# Appendix A. The dynamic Kohn anomaly of the graphene G mode

The G mode is the in-plane optical vibration of the honeycomb lattice at zero wave vector, in which the two sublattices move against each other. The π electrons supply part of its restoring force. That part is calculated here twice from one Hamiltonian: first in the Born–Oppenheimer (adiabatic) approximation, with the electrons in equilibrium at each displacement, and then from their equation of motion. Within the premises of Section A.1, the difference between the two results gives the non-adiabatic π-electron contribution to the dependence of the frequency and the linewidth on doping and temperature.

## A.1 Premises and conventions

1. **Lattice.** The sheet has two atoms, A and B, of mass $M$ in a cell of area $A_c=3\sqrt3\,b^2/2$. The bond length $b$ is held fixed as the doping changes. The bonds from an A atom to its B neighbours are $b\,\mathbf e_j$, with $\mathbf e_1=(0,1)$, $\mathbf e_2=(-\sqrt3/2,-1/2)$ and $\mathbf e_3=(\sqrt3/2,-1/2)$. The mode coordinate $\mathbf u$ is the displacement of B relative to A and is the same in every cell. The atoms move by $\pm\mathbf u/2$, so the kinetic energy per cell is $M\dot{\mathbf u}^2/4$ and the mass of the mode is $M/2$.

2. **Electrons.** The electrons are independent and spin degenerate. Each atom carries one π orbital of zero site energy, and these orbitals are treated as an orthonormal basis without derivative couplings. The hopping element along bond $j$ is $-(J-J_1\,\mathbf e_j\cdot\mathbf u)$, linear in the bond extension $\mathbf e_j\cdot\mathbf u$.

3. **Cones.** The Hamiltonian is linearised about the two inequivalent zone corners. The wave vectors kept are those whose band energies at $\mathbf u=0$ lie within a cutoff $\pm W$, and $W$ is taken large compared with the Fermi energy, the thermal energy and the phonon energy. All other restoring forces are collected in a real harmonic force constant $\Phi$ per cell, independent of doping, temperature and frequency.

4. **Occupation.** The undisturbed sheet is uniform and in equilibrium at temperature $T$. Its chemical potential $E_F$ is measured from the apex of the cones. Results at $T=0$ are understood as limits.

5. **Motion.** The electrons suffer no collisions during the vibration, and their response is taken to first order in $\mathbf u$.

6. **Weak coupling.** The shift and the width are calculated to first order in the dimensionless constant $a$ defined in Section A.5.

Oscillating quantities vary as $e^{-i\omega t}$, and $\Gamma$ denotes a full width at half maximum (FWHM) in energy. The Fermi function, which contains $E_F$, is

$$f(\varepsilon)=\frac{1}{e^{(\varepsilon-E_F)/k_BT}+1}.\tag{A1}$$

The occupations will enter through the difference between a state at $-\varepsilon$ and a state at $+\varepsilon$,

$$F(\varepsilon)=f(-\varepsilon)-f(\varepsilon)=\frac{\sinh(\varepsilon/k_BT)}{\cosh(\varepsilon/k_BT)+\cosh(E_F/k_BT)}.\tag{A2}$$

This function is even in $E_F$ and rises from $F(0)=0$ to $F(\infty)=1$. Its derivative $F'(\varepsilon)=-f'(\varepsilon)-f'(-\varepsilon)$ is therefore a positive weight of unit area on $\varepsilon>0$. As $T\to0$, $F$ becomes a unit step at $\varepsilon=|E_F|$ and $F'$ becomes $\delta(\varepsilon-|E_F|)$.

## A.2 Coupling of the mode to the Dirac cones

A displacement that is the same in every cell preserves the lattice periodicity, so the electron wave vector $\mathbf q$ is conserved. In the basis of Bloch sums on A and B, with phases referred to the undisplaced sites, the Hamiltonian is a $2\times2$ matrix with zero diagonal and

$$H_{AB}=-\sum_{j=1}^3\left(J-J_1\,\mathbf e_j\cdot\mathbf u\right)e^{ib\,\mathbf q\cdot\mathbf e_j}.\tag{A3}$$

Write $\mathbf q=\xi\mathbf K+\mathbf k$, where $\mathbf K=(4\pi/(3\sqrt3\,b),0)$ and $\xi=\pm1$ labels the valley. At $\mathbf k=0$ the three phase factors are $1$, $e^{-2\pi i\xi/3}$ and $e^{2\pi i\xi/3}$, so that

$$\sum_j e^{i\xi b\,\mathbf K\cdot\mathbf e_j}=0,\qquad \sum_j\mathbf e_j\,e^{i\xi b\,\mathbf K\cdot\mathbf e_j}=\tfrac32\,(i\xi,\,1).$$

The first sum removes the term of order zero. The second fixes the terms linear in $\mathbf k$ and in $\mathbf u$:

$$H_{AB}=\hbar v\,(\xi k_x-ik_y)+D\,(u_y+i\xi u_x),\qquad \hbar v=\tfrac32Jb,\quad D=\tfrac32J_1.$$

With Pauli matrices acting on the sublattice index, the Hamiltonian becomes

$$H=\hbar v\left[\xi\,(k_x+\xi s_x)\,\sigma_x+(k_y+\xi s_y)\,\sigma_y\right],\qquad \mathbf s=\frac{D}{\hbar v}\,(u_y,\,-u_x).\tag{A4}$$

The displacement thus translates each cone rigidly in wave-vector space, moving its apex to $\mathbf k=-\xi\mathbf s$ without opening a gap.

Now fix a polarisation, $\mathbf u=u\,\hat{\mathbf m}$ with $\hat{\mathbf m}$ a unit vector, and write $H=H_0+uV$. Then $H_0=\mathbf h\cdot\boldsymbol\sigma$ and $V=\mathbf w\cdot\boldsymbol\sigma$, where $\mathbf h=\hbar v(\xi k_x,k_y)$ has length $\varepsilon=\hbar v|\mathbf k|$ and $\mathbf w=D(\hat m_y,-\xi\hat m_x)$ has length $D$. Let $\theta$ be the angle from $\mathbf h$ to $\mathbf w$. The component of $\mathbf w$ along $\mathbf h$ is diagonal in the eigenbasis of $H_0$, and the perpendicular component connects the two bands. With the upper band $(+)$ first and a suitable choice of phases,

$$H_0=\begin{pmatrix}\varepsilon&0\\0&-\varepsilon\end{pmatrix},\qquad V=D\begin{pmatrix}\cos\theta&\sin\theta\\ \sin\theta&-\cos\theta\end{pmatrix}.\tag{A5}$$

The intraband matrix elements are $\pm D\cos\theta$, and the interband element is $D\sin\theta$.

As $\mathbf k$ goes round a circle, $\theta$ covers a full turn uniformly in either valley. For a quantity $X(\varepsilon,\theta)$, the sum over wave vectors, two spins and two valleys, per unit area, is therefore

$$4\int\frac{d^2k}{(2\pi)^2}\,X=\int_0^W d\varepsilon\;g(\varepsilon)\,\langle X\rangle,\qquad g(\varepsilon)=\frac{2\varepsilon}{\pi\hbar^2v^2},\tag{A6}$$

where the angle brackets denote the average over $\theta$. Since $\langle\cos^2\theta\rangle=\langle\sin^2\theta\rangle=1/2$, the squared intraband and interband elements carry the same weight,

$$g(\varepsilon)\,D^2\langle\cos^2\theta\rangle=g(\varepsilon)\,D^2\langle\sin^2\theta\rangle=C\varepsilon,\qquad C=\frac{D^2}{\pi\hbar^2v^2}.\tag{A7}$$

This weight does not depend on $\hat{\mathbf m}$. For the perpendicular polarisation $\theta$ changes by a right angle, so terms that mix the two polarisations contain $\langle\sin\theta\cos\theta\rangle=0$. The two polarisations are consequently uncoupled and degenerate, and it suffices to treat one.

## A.3 The adiabatic force constant

In the adiabatic approximation the electrons are in equilibrium at each value of $u$. The potential for the nuclei is the electronic free energy at fixed electron number, which at $T=0$ is the Born–Oppenheimer ground-state surface. By (A5) the levels are $\pm E(u)$, with

$$E(u)=\sqrt{\varepsilon^2+2\varepsilon Du\cos\theta+D^2u^2}=\varepsilon+Du\cos\theta+\frac{D^2u^2\sin^2\theta}{2\varepsilon}+O(u^3).\tag{A8}$$

The first-order change of the electron number is proportional to $\langle\cos\theta\rangle=0$, so the chemical potential has no term linear in $u$. The curvature of the free energy at fixed number then equals the curvature of the grand potential at fixed $E_F$.

A level of energy $E$ contributes $\phi(E)=-k_BT\ln[1+e^{-(E-E_F)/k_BT}]$ to the grand potential, and $\phi'=f$. The sum $\phi(E)+\phi(-E)$ is a smooth function of $E^2$, which is a polynomial in $u$. It may therefore be differentiated under the integral over $\mathbf k$, including the neighbourhood of the apex. The chain rule and (A8) give, at $u=0$,

$$\frac{\partial^2}{\partial u^2}\left[\phi(E)+\phi(-E)\right]=-D^2\cos^2\theta\;F'(\varepsilon)-D^2\sin^2\theta\;\frac{F(\varepsilon)}{\varepsilon}.$$

The first term describes the redistribution of electrons among levels that have moved in first order. The second describes the second-order repulsion between the two bands at fixed occupation. Summing with (A6) and (A7) gives the electronic force constant per unit area,

$$\chi_{\rm ad}=\chi_{\rm intra}+\chi_{\rm inter},\qquad \chi_{\rm intra}=-C\int_0^W\varepsilon F'\,d\varepsilon,\qquad \chi_{\rm inter}=-C\int_0^WF\,d\varepsilon.\tag{A9}$$

Both integrals can be expressed through one energy. The function $1-F$ is the sum of two Fermi functions with chemical potentials $\pm E_F$, each of which integrates to a logarithm. An integration by parts then gives

$$E_*\equiv\int_0^\infty\varepsilon F'\,d\varepsilon=\int_0^\infty(1-F)\,d\varepsilon=2k_BT\ln\left[2\cosh\frac{E_F}{2k_BT}\right],\tag{A10}$$

which tends to $|E_F|$ as $T\to0$. Because $1-F(W)$ decays exponentially with $W$, premise 3 leads to

$$\chi_{\rm intra}=-CE_*,\qquad \chi_{\rm inter}=-CW+CE_*,\qquad \chi_{\rm ad}=-CW.\tag{A11}$$

Doping and heating block interband transitions and so raise the force constant by $CE_*$. The intraband redistribution lowers it by the same amount. The adiabatic frequency $\omega_0$, defined by

$$\tfrac12M\omega_0^2=\Phi+A_c\,\chi_{\rm ad},\tag{A12}$$

is thus independent of $E_F$ and $T$: **the adiabatic Dirac-cone theory gives no shift**. We take the right side of (A12) to be positive and use $\omega_0$ as a parameter in place of $\Phi$ and $W$.

The cancellation also follows from the rigid translation in (A4). The sum $\phi(E)+\phi(-E)$ equals $-E-E_F$ plus a remainder that decays exponentially with $E$. The integral of the remainder over the plane is unchanged when the cone is translated. The rest depends on $u$ through $-E$, which contains neither $E_F$ nor $T$.

## A.4 The dynamic force constant

By premise 5, the one-electron density matrix at each $\mathbf k$ obeys $i\hbar\,\dot\rho=[H,\rho]$. Let the displacement be $u\,e^{-izt/\hbar}$ with $z=\hbar\omega+i\eta$, where $\eta>0$ switches the motion on from the remote past. Write $\rho=\rho_0+\delta\rho\,e^{-izt/\hbar}$, with $\rho_0$ diagonal and equal to $f_\pm=f(\pm\varepsilon)$ in the two bands. To first order in $u$,

$$z\,\delta\rho=[H_0,\delta\rho]+u\,[V,\rho_0].$$

For band indices $\lambda,\lambda'=\pm$, the matrix elements of this equation read

$$\left[z-(\lambda-\lambda')\,\varepsilon\right]\delta\rho_{\lambda\lambda'}=u\,V_{\lambda\lambda'}\,(f_{\lambda'}-f_\lambda).$$

The right side vanishes for $\lambda=\lambda'$, and $z\neq0$, so the solution is

$$\delta\rho_{++}=\delta\rho_{--}=0,\qquad \delta\rho_{+-}=\frac{uDF\sin\theta}{z-2\varepsilon},\qquad \delta\rho_{-+}=-\frac{uDF\sin\theta}{z+2\varepsilon}.\tag{A13}$$

At each $\mathbf k$ the occupations of the two levels do not change in first order, so the redistribution that produced $\chi_{\rm intra}$ is absent.

The force of the electrons on the coordinate $u$ is $-\mathrm{Tr}(\rho\,\partial H/\partial u)=-\mathrm{Tr}(\rho V)$, summed over states. Its equilibrium part is $DF\cos\theta$, which averages to zero. The first-order part follows from (A5) and (A13):

$$\mathrm{Tr}(V\delta\rho)=uD^2F\sin^2\theta\left[\frac1{z-2\varepsilon}-\frac1{z+2\varepsilon}\right]=uD^2F\sin^2\theta\;\frac{4\varepsilon}{z^2-4\varepsilon^2}.$$

Writing the force per unit area as $-\chi(z)\,u$ and using (A7), we obtain

$$\chi(z)=C\int_0^WF(\varepsilon)\,\frac{4\varepsilon^2}{z^2-4\varepsilon^2}\,d\varepsilon.\tag{A14}$$

The kernel equals $-1+z^2/(z^2-4\varepsilon^2)$, and its constant part reproduces $\chi_{\rm inter}$. Subtracting (A9) therefore leaves integrals that converge as $W\to\infty$:

$$\chi(z)-\chi_{\rm ad}=C\,S(z),\qquad S(z)=E_*+\int_0^\infty F(\varepsilon)\,\frac{z^2}{z^2-4\varepsilon^2}\,d\varepsilon.\tag{A15}$$

The function $S$ is the non-adiabatic correction, and it is free of the cutoff. Its first term arises because the intraband response is absent. Its second term is the frequency dependence of the interband response.

To evaluate the second term, note that

$$\frac{z^2}{z^2-4\varepsilon^2}=-\frac{\partial}{\partial\varepsilon}\left\{\frac z4\left[\ln(2\varepsilon-z)-\ln(2\varepsilon+z)\right]\right\}.$$

The logarithms take their principal values, and for $\eta>0$ neither argument crosses the negative real axis. The expression in braces vanishes at infinity and $F$ vanishes at zero, so integration by parts leaves no boundary terms. Together with (A10) it gives

$$S(z)=\int_0^\infty F'(\varepsilon)\left\{\varepsilon+\frac z4\left[\ln(2\varepsilon-z)-\ln(2\varepsilon+z)\right]\right\}d\varepsilon.\tag{A16}$$

Now let $\eta\to0^+$ with $\omega>0$. The argument $2\varepsilon-z$ approaches the real axis from below, so its logarithm acquires the imaginary part $-\pi$ when $2\varepsilon<\hbar\omega$. The integral of $F'$ over that range is $F(\hbar\omega/2)$. Hence

$$\mathrm{Re}\,S=\int_0^\infty F'(\varepsilon)\left[\varepsilon+\frac{\hbar\omega}{4}\ln\left|\frac{2\varepsilon-\hbar\omega}{2\varepsilon+\hbar\omega}\right|\right]d\varepsilon,\qquad \mathrm{Im}\,S=-\frac{\pi\hbar\omega}{4}\,F\!\left(\frac{\hbar\omega}{2}\right).\tag{A17}$$

As $\omega\to0$, $S$ tends to $E_*$. Slow motion without collisions therefore does not reproduce the adiabatic force constant, unless both $E_F$ and $T$ vanish.

This limit can be checked directly at $T=0$ and $E_F>0$. With frozen occupations, the electrons of the upper band fill a disc centred on the undisplaced apex while the cone moves. By (A7) and (A8), their energy per unit area rises by

$$\int_0^{E_F}g(\varepsilon)\,\frac{D^2u^2\langle\sin^2\theta\rangle}{2\varepsilon}\,d\varepsilon=\tfrac12\,CE_Fu^2,$$

which corresponds to the force constant $CS(0)$. In the Born–Oppenheimer state the disc is centred on the displaced apex, and this energy is not spent.

## A.5 Frequency shift and linewidth

Let a weak external force $Pe^{-i\omega t}$ per cell drive the mode. Newton's equation is

$$-\tfrac12M\omega^2u=-\left[\Phi+A_c\,\chi(\hbar\omega)\right]u+P.$$

Eliminating $\Phi$ with (A12) and inserting (A15) gives

$$\frac uP=\frac{2\hbar^2/M}{(\hbar\omega_0)^2-(\hbar\omega)^2+2a\,\hbar\omega_0\,S(\hbar\omega)},\tag{A18}$$

where the dimensionless coupling constant is

$$a=\frac{\hbar A_cC}{M\omega_0}=\frac{\hbar A_cD^2}{\pi M\omega_0\,(\hbar v)^2}=\frac{3\sqrt3}{2\pi}\,\frac{\hbar}{M\omega_0}\left(\frac{J_1}{J}\right)^2.\tag{A19}$$

The last form uses $D/\hbar v=J_1/(Jb)$ and the cell area of premise 1.

To first order in $a$, we may replace $(\hbar\omega_0)^2-(\hbar\omega)^2$ by $2\hbar\omega_0(\hbar\omega_0-\hbar\omega)$ near the resonance and evaluate $S$ at $\hbar\omega_0$. These two steps give premise 6 the explicit form $a|S|\ll\hbar\omega_0$ and $a|dS/dz|\ll1$. The absorptive part of the response is then a Lorentzian,

$$\mathrm{Im}\,\frac uP=\frac{\hbar}{M\omega_0}\,\frac{\Gamma/2}{(\hbar\omega-\hbar\omega_0-\hbar\Delta\omega)^2+\Gamma^2/4},$$

with $\hbar\Delta\omega=a\,\mathrm{Re}\,S(\hbar\omega_0)$ and $\Gamma=-2a\,\mathrm{Im}\,S(\hbar\omega_0)$. By (A17), the shift from the adiabatic frequency and the FWHM are

$$\boxed{\hbar\Delta\omega=a\int_0^\infty F'(\varepsilon)\left[\varepsilon+\frac{\hbar\omega_0}{4}\ln\left|\frac{\varepsilon-\hbar\omega_0/2}{\varepsilon+\hbar\omega_0/2}\right|\right]d\varepsilon}\tag{A20}$$

$$\boxed{\Gamma=\frac{\pi a\,\hbar\omega_0}{2}\left[f\!\left(-\frac{\hbar\omega_0}{2}\right)-f\!\left(\frac{\hbar\omega_0}{2}\right)\right]}\tag{A21}$$

Both are even in $E_F$, because $F$ is, so electron and hole doping have the same effect.

Fermi's golden rule, which holds to lowest order in the coupling for decay into a continuum, gives the width independently. In a sheet of $N$ cells the mode has mass $NM/2$, so its squared zero-point amplitude is $\hbar/(NM\omega_0)$. If it holds $n_G$ quanta, absorption by an interband transition is proportional to $n_Gf_-(1-f_+)$ and emission to $(n_G+1)f_+(1-f_-)$. The coefficient of $n_G$ in the net loss is $f_--f_+=F$. The population therefore relaxes at the rate $\Gamma/\hbar$, with

$$\Gamma=2\pi\,\frac{\hbar}{NM\omega_0}\,NA_c\int_0^\infty C\varepsilon\,F(\varepsilon)\,\delta(2\varepsilon-\hbar\omega_0)\,d\varepsilon=\frac{\pi a\,\hbar\omega_0}{2}\,F\!\left(\frac{\hbar\omega_0}{2}\right),$$

in agreement with (A21).

## A.6 The anomaly at zero temperature

At $T=0$ the weight $F'$ is a delta function at $|E_F|$, and (A20) becomes

$$\boxed{\hbar\Delta\omega=a\left[\,|E_F|+\frac{\hbar\omega_0}{4}\ln\left|\frac{|E_F|-\hbar\omega_0/2}{|E_F|+\hbar\omega_0/2}\right|\,\right]}\tag{A22}$$

The shift vanishes at $E_F=0$, so $\omega_0$ is also the dynamic frequency of the neutral sheet at zero temperature. The width is $\pi a\hbar\omega_0/2$ for $|E_F|<\hbar\omega_0/2$. It is zero for $|E_F|>\hbar\omega_0/2$, where the two states that the phonon would connect are both full or both empty.

At the threshold $2|E_F|=\hbar\omega_0$, where the width drops to zero, (A22) has a negative logarithmic singularity. This is the dynamic Kohn anomaly. By (A16), $dS/dz$ at $T=0$ contains the term $-z/[4(2|E_F|-z)]$. Premise 6 therefore restricts (A22) to $\big|2|E_F|-\hbar\omega_0\big|\gg a\hbar\omega_0/4$.

The direction in which the shift changes with doping follows from its slope,

$$\frac{d(\hbar\Delta\omega)}{d|E_F|}=a\,\frac{4E_F^2}{4E_F^2-(\hbar\omega_0)^2}.\tag{A23}$$

Doping removes the transitions with $\varepsilon<|E_F|$ from (A14). Transitions below the phonon energy contribute positively to the force constant, so their removal softens the mode. Transitions above it contribute negatively, so their removal stiffens it.

Above the threshold, with $x=2|E_F|/\hbar\omega_0>1$, the shift is $(a\hbar\omega_0/2)(x-\operatorname{arcoth}x)$. It passes through zero where $x\tanh x=1$, that is, at $|E_F|/\hbar\omega_0$ = 0.600. For large $x$ the expansion $\operatorname{arcoth}x=1/x+O(x^{-3})$ gives

$$\hbar\Delta\omega\simeq a\left[|E_F|-\frac{(\hbar\omega_0)^2}{4|E_F|}\right].$$

The leading term is the stiffening by frozen occupations found in Section A.4.

For $T>0$, (A20) is the average of (A22) over Fermi energies with the weight $F'$. That weight is bounded and decays exponentially, and the logarithm is integrable. The shift is therefore finite at every $E_F$, including the threshold.

## A.7 Numerical illustration: a back-gated sheet at 300 K

Graphene on SiO₂ is represented by a model sheet on an ideal, charge-free oxide above a metal gate. The assumed parameters of the sheet are $J$ = 2.6 eV, $J_1$ = 4.5 eV/Å, $b$ = 1.4 Å and $\hbar\omega_0$ = 200 meV, and the oxide has an assumed relative permittivity $\kappa$ = 4. The atomic mass is 12 amu, the oxide thickness is $d$ = 300 nm, and the temperature is 300 K. All the numbers that follow belong to this model.

The parameters give $\hbar v$ = 5.46 eV Å, $D$ = 6.75 eV/Å and, by (A19), $a$ = 0.00431. Energies divided by $hc$ are quoted as wavenumbers. The mode lies at 1613 cm⁻¹, and the prefactor $\pi a\hbar\omega_0/2$ of the width is 1.36 meV, or 10.9 cm⁻¹.

The net electron density is the density of electrons in the upper band minus that of holes in the lower band,

$$n=\int_0^\infty g(\varepsilon)\left[f(\varepsilon)-1+f(-\varepsilon)\right]d\varepsilon.$$

It vanishes at $E_F=0$, and its derivative with respect to $E_F$ is $\int_0^\infty gF'\,d\varepsilon=2E_*/(\pi\hbar^2v^2)$ by (A10). The gate voltage $V_g$, measured from its value at neutrality, supplies the potential drop across the oxide and the change of chemical potential in the sheet. With $e$ the elementary charge and $\epsilon_0$ the vacuum permittivity,

$$n=\frac{2}{\pi\hbar^2v^2}\int_0^{E_F}E_*(E_F')\,dE_F',\qquad V_g=\frac{end}{\epsilon_0\kappa}+\frac{E_F}{e}.\tag{A24}$$

The table lists $n$ and $V_g$ from (A24), the frozen-occupation term $aE_*$ from (A10), the full shift from (A20) and the width from (A21). For hole doping, $E_F$, $n$ and $V_g$ change sign and the last three columns stay the same.

| $E_F$ (meV) | $n$ (cm⁻²) | $V_g$ (V) | $aE_*/hc$ (cm⁻¹) | $\hbar\Delta\omega/hc$ (cm⁻¹) | $\Gamma/hc$ (cm⁻¹) |
|---|---|---|---|---|---|
| 0 | 0 | 0 | 1.25 | −0.211 | 10.5 |
| 50 | 4.62 × 10¹¹ | 6.32 | 1.98 | −0.442 | 9.52 |
| 100 | 1.30 × 10¹² | 17.7 | 3.52 | −0.248 | 5.46 |
| 150 | 2.64 × 10¹² | 35.9 | 5.23 | 2.11 | 1.38 |
| 200 | 4.51 × 10¹² | 61.3 | 6.96 | 4.84 | 0.224 |
| 250 | 6.91 × 10¹² | 94.0 | 8.70 | 7.13 | 0.0329 |

In the first three rows the frequency-dependent interband term of (A15) outweighs $E_*$, and the mode lies below $\omega_0$ by less than 1 cm⁻¹. The third row is the threshold $E_F=\hbar\omega_0/2$, where thermal averaging with $k_BT$ = 25.9 meV has replaced the singularity of (A22) by a finite shift. By (A2), the occupation factor in the width is $\tanh(\hbar\omega_0/4k_BT)$ = 0.959 at neutrality and $\tfrac12\tanh(\hbar\omega_0/2k_BT)$ = 0.500 at the threshold.

In the last three rows the mode lies above $\omega_0$, and it stiffens and narrows as the gate voltage rises. At $V_g$ = 94.0 V the width has fallen from 10.5 cm⁻¹ at neutrality to 0.0329 cm⁻¹. The shift there is 7.13 cm⁻¹, compared with 7.23 cm⁻¹ from the zero-temperature formula (A22) at the same $E_F$. In the adiabatic theory at this voltage, the blocking of interband transitions raises the mode by 8.70 cm⁻¹, the intraband redistribution lowers it by the same amount, and the frequency remains $\omega_0$.

The thermal average in (A20) turns the logarithmic singularity of (A22) into a shallow minimum below the threshold, as the plot of the shift against $E_F$ at 300 K and at $T=0$ shows for $\hbar\omega_0$ = 200 meV and $a$ = 0.00431. Well above the threshold the two curves come together and rise away from the adiabatic result of zero shift. Both stay below the frozen-occupation term $aE_*$, drawn for 300 K, whose distance from the full shift at that temperature is the frequency-dependent interband term of (A15).

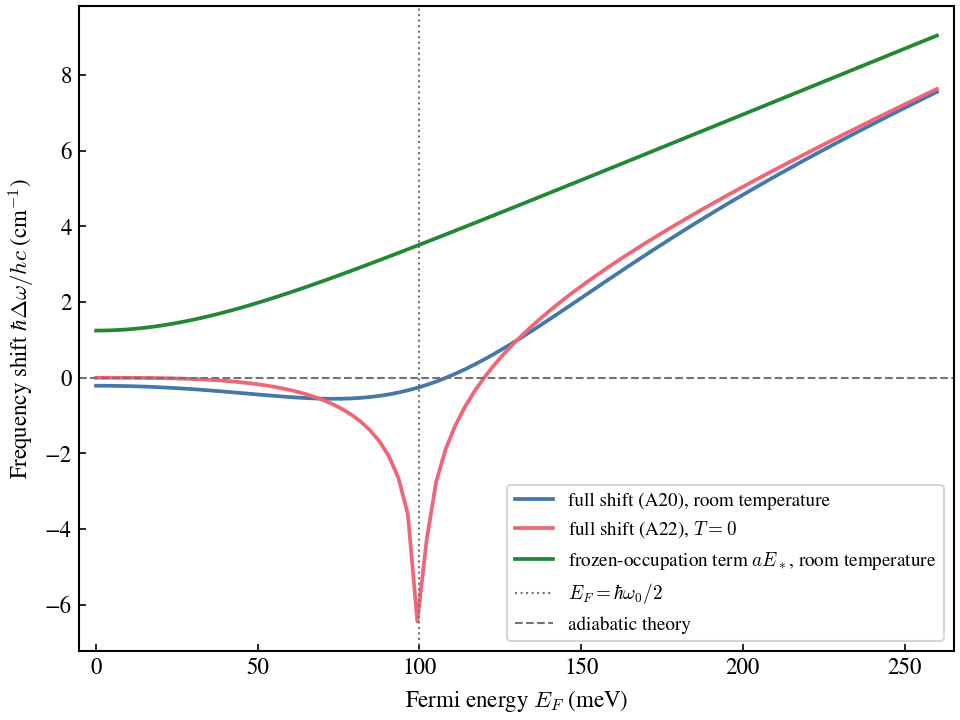

